# How much of a tilted beam does each wire in a random forest capture?

**Question.** I am modelling the growth of an AlGaAs shell on a forest of vertical GaAs wires by molecular-beam epitaxy. The wires stand at random positions with density $N$ = 5 × 10⁸ cm⁻², and each has radius $R$ = 40 nm and length $L$ = 5000 nm. The Al and Ga beams both arrive at $\alpha$ = 35° to the substrate normal, and together they carry $J$ = 3 atoms per nm² and second through a plane perpendicular to the beam.

An isolated wire shows the beam a sidewall of projected area $2RL\sin\alpha$, so it should collect $2RLJ\sin\alpha$. Multiplied by $N$, this gives 1.40 times the flux $J\cos\alpha$ that reaches unit area of the sample. The wires cannot collect more than arrives, so they must shade one another. How does the beam weaken with depth, and what does one wire collect on average? I would like two derivations that do not lean on each other.

---

**Answer.** Let $z$ be the depth below the common plane of the wire tops, so that the substrate lies at $z=L$. Let $\Phi(z)$ be the mean number of atoms that cross unit area of the horizontal plane at depth $z$ per unit time. The average is taken over the whole plane, and places inside a wire or in its shadow count as zero. For thin wires

$$\Phi(z)=J\cos\alpha\;e^{-2RNz\tan\alpha},$$

and the sidewall of one wire collects, on average,

$$C=\frac{J\cos\alpha}{N}\left[1-e^{-2RNL\tan\alpha}\right].$$

The exponent at the substrate is the number that spoiled your estimate,

$$\tau=2RNL\tan\alpha .$$

"Thin" means the limit $\pi R^2N\to0$ at fixed $\tau$. Since

$$\pi R^2N=\frac{\pi R}{2L\tan\alpha}\,\tau ,$$

this is the limit in which $R$ is small compared with $L\tan\alpha$, the horizontal distance that a ray covers on its way down.

Both derivations share this model:

- The wires are vertical circular cylinders of equal $R$ and $L$.
- Their axes are placed independently and uniformly over a large area.
- The beam is parallel, with $0<\alpha<\pi/2$, and its atoms fly in straight lines.
- An atom that meets a wire stays on it.

## Derivation 1: follow one ray and count the wires in its way

**Step 1: the forbidden region.** Take a ray that crosses the plane of the tops at a random point $P$. While it descends to depth $z$ it moves sideways by $s=z\tan\alpha$. Seen from above, its path is a straight segment of length $s$ that starts at $P$.

Seen from above, a wire is a disc of radius $R$. The ray meets the wire, on its top or on its side, if the segment touches the disc. That happens when the axis of the wire lies within a distance $R$ of the segment. The ray therefore survives to depth $z$ if no axis lies in the region formed by all points within $R$ of the segment.

This region is a rectangle of length $s$ and width $2R$ with a half-disc of radius $R$ at each end. Its area is

$$S(z)=\pi R^2+2Rz\tan\alpha .$$

**Step 2: the probability that the region is empty.** Put $n=NA$ axes independently and uniformly into a large area $A$ that contains the region. One axis misses the region with probability $1-S/A$, and all of them miss it with probability $(1-S/A)^{n}$. With $A=n/N$ and $n\to\infty$ at fixed $N$,

$$\left(1-\frac{NS}{n}\right)^{n}\longrightarrow e^{-NS}.$$

The survival probability is therefore

$$P(z)=e^{-\pi R^2N}\,e^{-2RNz\tan\alpha}.$$

**Step 3: separate the tops from the sides.** At $z=0$ the second factor is 1. The first factor is thus the probability that the ray enters between the wires instead of landing on a top facet. Dividing by it gives the survival probability of a ray that has entered the forest:

$$\frac{P(z)}{P(0)}=e^{-2RNz\tan\alpha}.$$

This ratio holds at any $R$ within the model, because the area $\pi R^2$ has cancelled.

**Step 4: from probability to flux.** Unit horizontal area at the level of the tops receives $J\cos\alpha$, since a horizontal plane is tilted by $\alpha$ against the plane on which $J$ is defined. Averaging over entry points gives

$$\Phi(z)=J\cos\alpha\;e^{-\pi R^2N}\,e^{-2RNz\tan\alpha}.$$

**Step 5: the capture, by subtraction.** Atoms that enter between the wires and do not reach the substrate have met a sidewall. Per unit area of sample the sidewalls therefore collect $\Phi(0)-\Phi(L)$. There are $N$ wires per unit area, so the mean per wire is

$$C=\frac{\Phi(0)-\Phi(L)}{N}=\frac{J\cos\alpha}{N}\,e^{-\pi R^2N}\left[1-e^{-2RNL\tan\alpha}\right].$$

In the thin-wire limit $e^{-\pi R^2N}\to1$, and both stated formulas follow.

## Derivation 2: stand on one wire and balance the flux layer by layer

This route uses neither the area $S$ nor the probability of an empty region. It obtains the capture from the sidewall itself, and the attenuation from a differential equation.

**Step 1: what a lit ring of sidewall receives.** Consider the part of one wire between depths $z$ and $z+dz$. Let $\varphi$ be the azimuth on its surface, measured from the direction that faces the beam. The horizontal component of the beam is $J\sin\alpha$, and the component along the inward surface normal is $J\sin\alpha\cos\varphi$ for $|\varphi|<\pi/2$. The other half of the ring faces away from the beam. If nothing shades it, the ring receives

$$dz\int_{-\pi/2}^{\pi/2}J\sin\alpha\cos\varphi\;R\,d\varphi=2RJ\sin\alpha\,dz .$$

**Step 2: how often the ring is lit.** Let $f(z)$ be the fraction of the horizontal plane at depth $z$ that the beam still reaches, so that

$$\Phi(z)=J\cos\alpha\,f(z).$$

A ray that arrives at the beam-facing side of our wire has not passed through this wire before. Other wires alone decide whether it arrives. Their positions were chosen without regard to ours, so they shade a point on our sidewall with the same probability as a point fixed in space at the same depth. Leaving one wire out of $n$ makes no difference as $n\to\infty$ at fixed density. Since the forest is statistically the same everywhere, the probability that the fixed point is lit is $f(z)$. The mean capture by the ring is therefore

$$dC=2RJ\sin\alpha\;f(z)\,dz .$$

**Step 3: conservation of atoms.** Between $z$ and $z+dz$ atoms leave the beam by striking sidewalls. With $N$ rings per unit area,

$$\Phi(z)-\Phi(z+dz)=N\,dC .$$

Inserting $\Phi$ and $dC$ and dividing by $J\cos\alpha\,dz$ gives

$$\frac{df}{dz}=-2RN\tan\alpha\;f .$$

**Step 4: the starting value.** The tops cover at most a fraction $\pi R^2N$ of the plane $z=0$, because overlap can only reduce the covered area. Hence $1-\pi R^2N\le f(0)\le1$, and $f(0)\to1$ for thin wires. The solution is

$$f(z)=e^{-2RNz\tan\alpha},$$

which is the stated attenuation.

**Step 5: the capture, by integration along the wire.** Summing the rings gives

$$C=2RJ\sin\alpha\int_0^L e^{-2RNz\tan\alpha}\,dz
=\frac{2RJ\sin\alpha}{2RN\tan\alpha}\left[1-e^{-2RNL\tan\alpha}\right].$$

With $\sin\alpha/\tan\alpha=\cos\alpha$ this becomes

$$C=\frac{J\cos\alpha}{N}\left[1-e^{-2RNL\tan\alpha}\right],$$

in agreement with the first derivation.

## Two limits that settle your paradox

For $N\to0$ the bracket tends to $2RNL\tan\alpha$, and

$$C\to2RLJ\sin\alpha .$$

This is your isolated wire. For $L\to\infty$ the exponential vanishes, and

$$C\to\frac{J\cos\alpha}{N}.$$

On average, a wire then collects what falls on an area $1/N$ of the sample. Since $1-e^{-\tau}<1$, the sum over all wires stays below the arriving flux at every finite length.

Wire length $L$ is varied in the plot, while $N$ = 5 × 10⁸ cm⁻², $R$ = 40 nm, $\alpha$ = 35° and $J$ = 3 atoms per nm² and second stay fixed. The thin-wire capture $C$ follows the isolated-wire line for short wires and levels off at $J\cos\alpha/N$ for long ones. Your wires, with $L$ = 5000 nm, lie in the bend between the two limits.

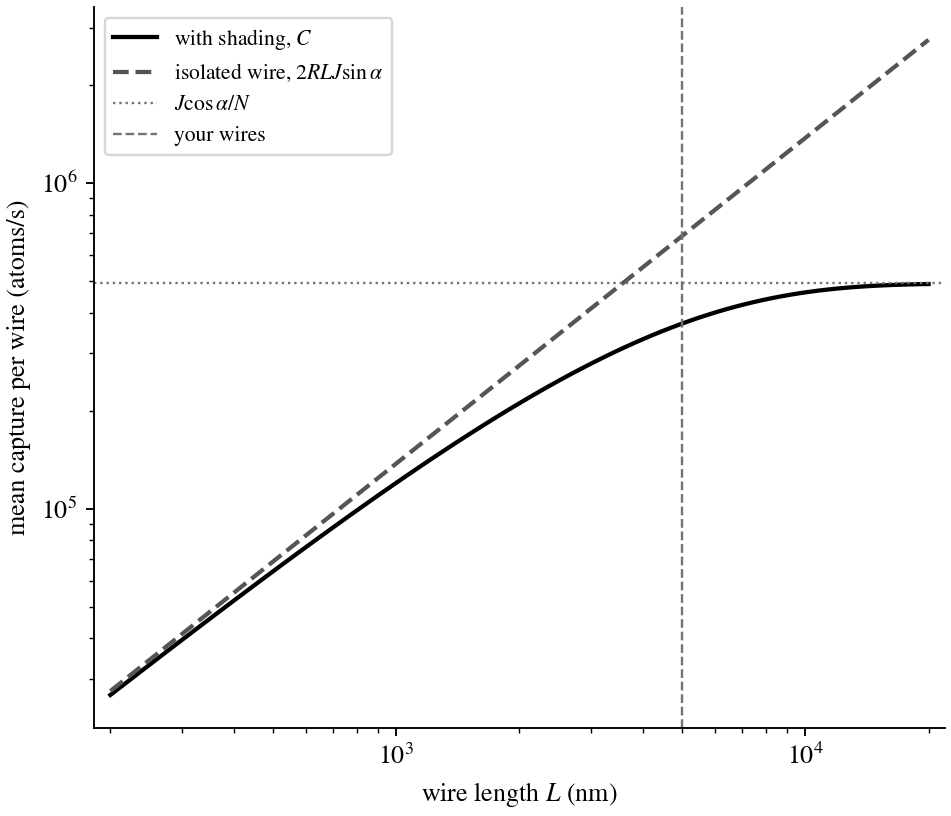

The ratio of the true mean to the isolated-wire estimate is $(1-e^{-\tau})/\tau$. For your forest:

| Quantity | Value |
|---|---|
| exponent $\tau$ | 1.40 |
| fraction of the beam that reaches the substrate, $e^{-\tau}$ | 0.246 |
| isolated-wire estimate | 6.88 × 10⁵ atoms/s |
| mean capture $C$ per wire | 3.70 × 10⁵ atoms/s |
| ratio of the two | 0.538 |

These values use the thin-wire formulas. The factor $e^{-\pi R^2N}$ from the first derivation would lower the capture by 2.5 percent.

## What it means for the AlGaAs shell

**Thickness.** Let the sample turn uniformly about its normal, and let each group-III atom be built in where it lands. Over a full turn the factor $\cos\varphi$, set to zero on the side facing away, averages to $1/\pi$. If each captured group-III atom adds a volume $\Omega$ to the shell, the mean radial growth rate at the moment when the radius is $R$ is

$$w(z)=\frac{\Omega J\sin\alpha}{\pi}\,e^{-2RNz\tan\alpha}.$$

With an assumed $\Omega$ = 0.045 nm³, the model shell grows at 0.0246 nm/s at the top of the wire and at 0.00608 nm/s at its foot. The ratio of these two rates is $e^{-\tau}$, whatever the value of $\Omega$. Shading thus makes the shell taper towards the substrate.

**Composition.** The Al and Ga beams are attenuated separately. At equal $\alpha$ they carry the same exponential, so the Al fraction $x$ among the captured group-III atoms does not depend on depth.

At different angles $\alpha_{\rm Al}$ and $\alpha_{\rm Ga}$, each species is captured at a rate proportional to $J_i\sin\alpha_i\,e^{-2RNz\tan\alpha_i}$. Dividing the two rates gives

$$\frac{x(z)}{1-x(z)}=\frac{x(0)}{1-x(0)}\;e^{-2RNz(\tan\alpha_{\rm Al}-\tan\alpha_{\rm Ga})}.$$

Suppose that the Al beam stays at 35°, the Ga beam comes in at 30°, and the fluxes are set for $x(0)$ = 0.3. The Al fraction at the foot is then 0.251. The more inclined beam is attenuated faster, so the foot is poorer in Al than the top.

## What each route assumes

**Derivation 1** needs the full statistics of the positions, because it asks for the probability that a whole region contains no axis. Independent, uniform placement supplies that probability. In return, the route gives the result at finite radius, including the share taken by the top facets. Such placement also lets cylinders overlap: the mean number of other axes within $2R$ of a given axis is $4\pi R^2N$. This number vanishes in the thin-wire limit, and so does the effect of the tops.

**Derivation 2** needs a statement about averages: a point on a sidewall is lit as often as an average point of the plane at the same depth. Independent placement guarantees this. The route also needs conservation of atoms in each layer and, for the starting value, thin wires. It does not need the probability of an empty region.

**Neither route survives the loss of randomness.** Put the same wires on a square lattice of pitch $p=N^{-1/2}$, which is 447 nm here, and let the beam's horizontal direction run along the rows without rotation. A ray that passes a row axis at a lateral distance below $R$ is stopped within a horizontal path $p$. A ray in the lane between two rows meets no wire at all. From the depth $p/\tan\alpha$ onwards the surviving fraction is therefore constant:

$$f=1-\frac{2R}{p}.$$

For your density and radius this is 0.821, while the random forest passes 0.246 to the substrate.

The lattice breaks the premise of each derivation. The positions are no longer independent, so the empty-region probability of the first route does not apply. Below the depth $p/\tan\alpha$ each sidewall lies fully in the shadow of the wires in front of it, although a fraction $1-2R/p$ of the plane is still lit. The sidewall is then no longer lit as often as an average point, and the second route loses its Step 2.